\section*{Coriolis response of a split-mode gyroscope: what moves the output?}

\textbf{Question.} A vibrating-mass gyroscope of electroplated nickel is driven at 4 kHz and turns at a constant rate. One condition is changed at a time, while the drive loop holds the drive amplitude. In which direction, and by how much, does the sense amplitude change?
\begin{itemize}
\item[(a)] The gas is thinned until the damping coefficient of the sense motion is halved.
\item[(b)] Mass is added to the plate, 10\,\% of its value. The springs stay as they are.
\item[(c)] Plate and springs are both plated 10\,\% thicker.
\item[(d)] The sense springs alone become 1\,\% stiffer.
\item[(e)] All springs, drive and sense, become 2\,\% softer.
\end{itemize}
In (b)--(e) the damping coefficient is held.

\subsection*{Model and result}

Premises:
\begin{itemize}
\item One mass $m$ moves along $x$ (drive) and $y$ (sense), with spring constants $k_x<k_y$ and sense damping coefficient $c$.
\item The chip turns about $z$ at constant $\Omega>0$, in rad/s. Terms of order $\Omega^2$ are dropped.
\item The loop keeps $x=X\cos\omega_d t$ with $\omega_d=\sqrt{k_x/m}$.
\end{itemize}
All frequencies in formulas are angular. The Coriolis force along $y$ is $-2m\Omega\dot x$, so
\begin{equation}
m\ddot y+c\dot y+k_y y=2m\Omega\omega_d X\sin\omega_d t .
\label{eom}
\end{equation}
The steady solution has the amplitude
\begin{equation}
Y=\frac{2m\Omega\omega_d X}{\sqrt{(k_y-m\omega_d^2)^2+c^2\omega_d^2}} .
\label{amp}
\end{equation}
Define the sense frequency $\omega_s=\sqrt{k_y/m}$, the split $D=\omega_s-\omega_d>0$ and the sense half-linewidth $\gamma=c/(2m)=\omega_s/(2Q)$. Then
\begin{equation}
k_y-m\omega_d^2=m(\omega_s^2-\omega_d^2)=2m\omega_d D\left(1+\frac{D}{2\omega_d}\right),
\qquad c\,\omega_d=2m\omega_d\gamma .
\end{equation}
The factor $2m\omega_d$ cancels:
\begin{equation}
Y=\frac{X\Omega}{\sqrt{D^2\left(1+D/2\omega_d\right)^2+\gamma^2}} .
\label{full}
\end{equation}
For $\gamma\ll D\ll\omega_d$ this becomes
\begin{equation}
\boxed{\;Y=\frac{X\Omega}{D}\;}
\label{result}
\end{equation}
$Q$ has dropped out at this order.

\subsection*{Prediction by reasoning}

With $X$ and $\Omega$ held, (\ref{result}) leaves one question for each change: what happens to $D$?

\textbf{(a) Less damping: no change at leading order.} The frequencies $\sqrt{k/m}$ do not contain $c$, so $D$ stays. In (\ref{full}) damping enters as $\gamma^2$ beside the much larger $D^2$, so a small rise remains. With matched modes, $D=0$, the same formula gives $Y=X\Omega/\gamma$, and halving $c$ would double $Y$. The split removes this gain.

\textbf{(b) More mass: up, by half the fractional change.} The factor $m$ in the Coriolis force suggests $Y\propto m$. But the drive frequency falls as $m^{-1/2}$, so the force $2m\Omega\omega_dX$ grows as $m^{1/2}$. It works against the net stiffness $k_y-m\omega_d^2=k_y-k_x$, which has not changed. Hence $Y\propto m^{1/2}$. The split says the same: both frequencies fall as $m^{-1/2}$, and so does $D$.

\textbf{(c) Thicker plating: no change at leading order.} Let the springs be slender beams of rectangular section that bend in the plane of the chip. Their stiffness is proportional to thickness, and so is the mass of the plate. Neglect the mass of the springs. Then $k_x/m$ and $k_y/m$ stay, and $D$ with them.

\textbf{(d) Stiffer sense springs: down, and magnified.} $\omega_s$ rises by half the fractional change of $k_y$, while $\omega_d$ stays. The whole shift goes into the small difference $D$:
\begin{equation}
\frac{\delta Y}{Y}=-\frac{\delta D}{D}=-\frac{\omega_s}{2D}\,\frac{\delta k_y}{k_y}.
\label{mag}
\end{equation}

\textbf{(e) Softer springs throughout: up, without magnification.} Both frequencies fall by the same factor, and $D$ falls with them. Hence $Y\propto k^{-1/2}$ for a common factor $k$ on all springs.

\subsection*{Prediction by calculation}

Model values: assumed split $D/2\pi=100$ Hz with the sense mode above the drive mode, assumed $Q=1000$, assumed drive amplitude $X=5$ $\mu$m. The rate is $\Omega=1$ rad/s. The half-linewidth is $\gamma/2\pi=2.05$ Hz, so $\gamma<D/10$ and $D<\omega_d/10$.

Before any change, (\ref{result}) gives $Y=7.96$ nm and (\ref{full}) gives $7.86$ nm.

For the changes, put $m\omega_d^2=k_x$ into (\ref{amp}):
\begin{equation}
\frac{Y}{X}=\frac{2\Omega\sqrt{m k_x}}{\sqrt{(k_y-k_x)^2+c^2k_x/m}} .
\label{param}
\end{equation}
Each change multiplies one or more of $m,k_x,k_y,c$ by a known factor:
\begin{itemize}
\item (a) $c$ by $1/2$;
\item (b) $m$ by 1.10;
\item (c) $m$, $k_x$ and $k_y$ by 1.10;
\item (d) $k_y$ by 1.01;
\item (e) $k_x$ and $k_y$ by 0.98.
\end{itemize}
The table gives the new split and the change of $Y$, once from (\ref{result}) with the new $D$ and once from (\ref{param}).

\begin{center}
\begin{tabular}{lccc}
\hline
Change & new $D/2\pi$ (Hz) & $\Delta Y/Y$ from (\ref{result}) (\%) & $\Delta Y/Y$ from (\ref{param}) (\%)\\
\hline
(a) damping halved & $100.0$ & $0$ & $+0.015$\\
(b) added mass & $95.3$ & $+4.881$ & $+4.883$\\
(c) thicker plating & $100.0$ & $0$ & $+0.004$\\
(d) stiffer sense springs & $120.4$ & $-16.977$ & $-17.181$\\
(e) all springs softer & $99.0$ & $+1.015$ & $+1.015$\\
\hline
\end{tabular}
\end{center}

\subsection*{Reading the table}

\begin{itemize}
\item The signs agree with the reasoning in every row. The zeros of (a) and (c) become small rises in the last column, because $\gamma=c/(2m)$ has fallen in both.
\item In (d) the magnification $\omega_s/(2D)$ is 20.5. The linear rule (\ref{mag}) would give a fall of 20.5\,\%. The fall in the table is smaller, since $Y\propto 1/D$ flattens as $D$ grows.
\item The two columns differ most in (d), by 0.20 percentage points. There $D/\omega_d$ changes, and with it the factor $1+D/2\omega_d$ in (\ref{full}). In the other rows $D/\omega_d$ is unchanged, this factor cancels from the ratio, and the damping term alone makes the difference.
\item Compare (d) with (e). A stiffness change shared by both modes reaches $Y$ with weight $1/2$. A change in the sense springs alone reaches it with weight $\omega_s/(2D)$. 

The sense amplitude responds steeply when the sense springs alone change, and hardly at all when all springs change together; the linear rule (\ref{mag}) follows the steep curve only near zero change. Plotted is $\Delta Y/Y$ from (\ref{param}) and from the linear rule against the fractional change of stiffness, with $m$, $c$, $X$ and $\Omega$ held. Before the change, the split is $D/2\pi=100$ Hz and $Q=1000$.

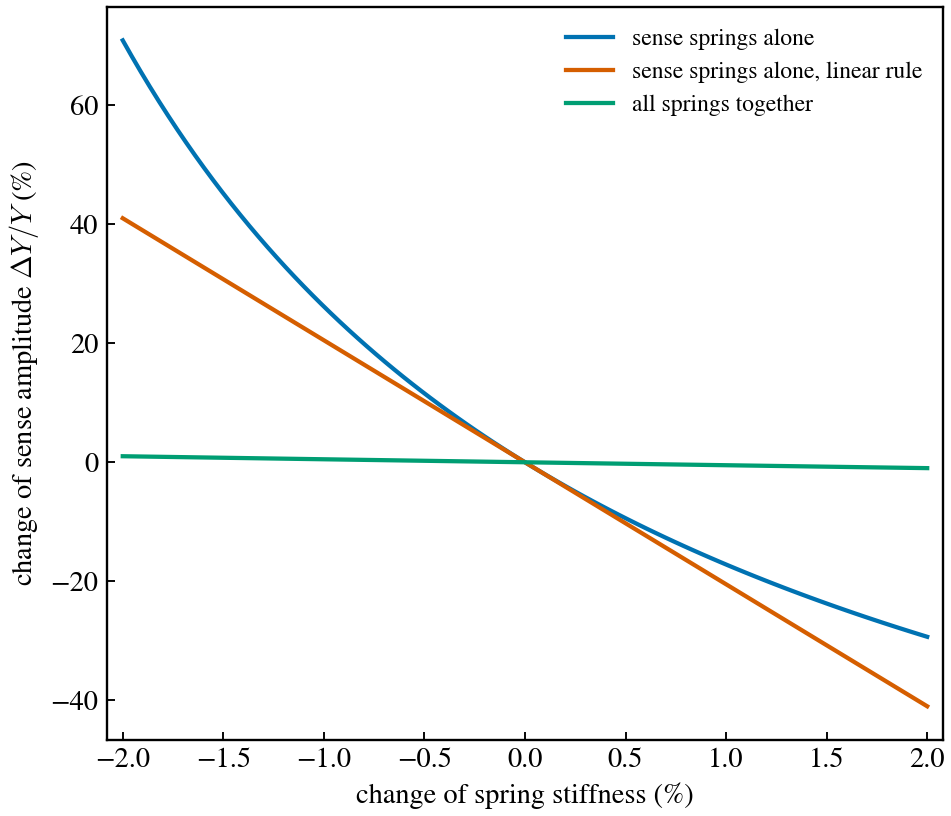

\end{itemize}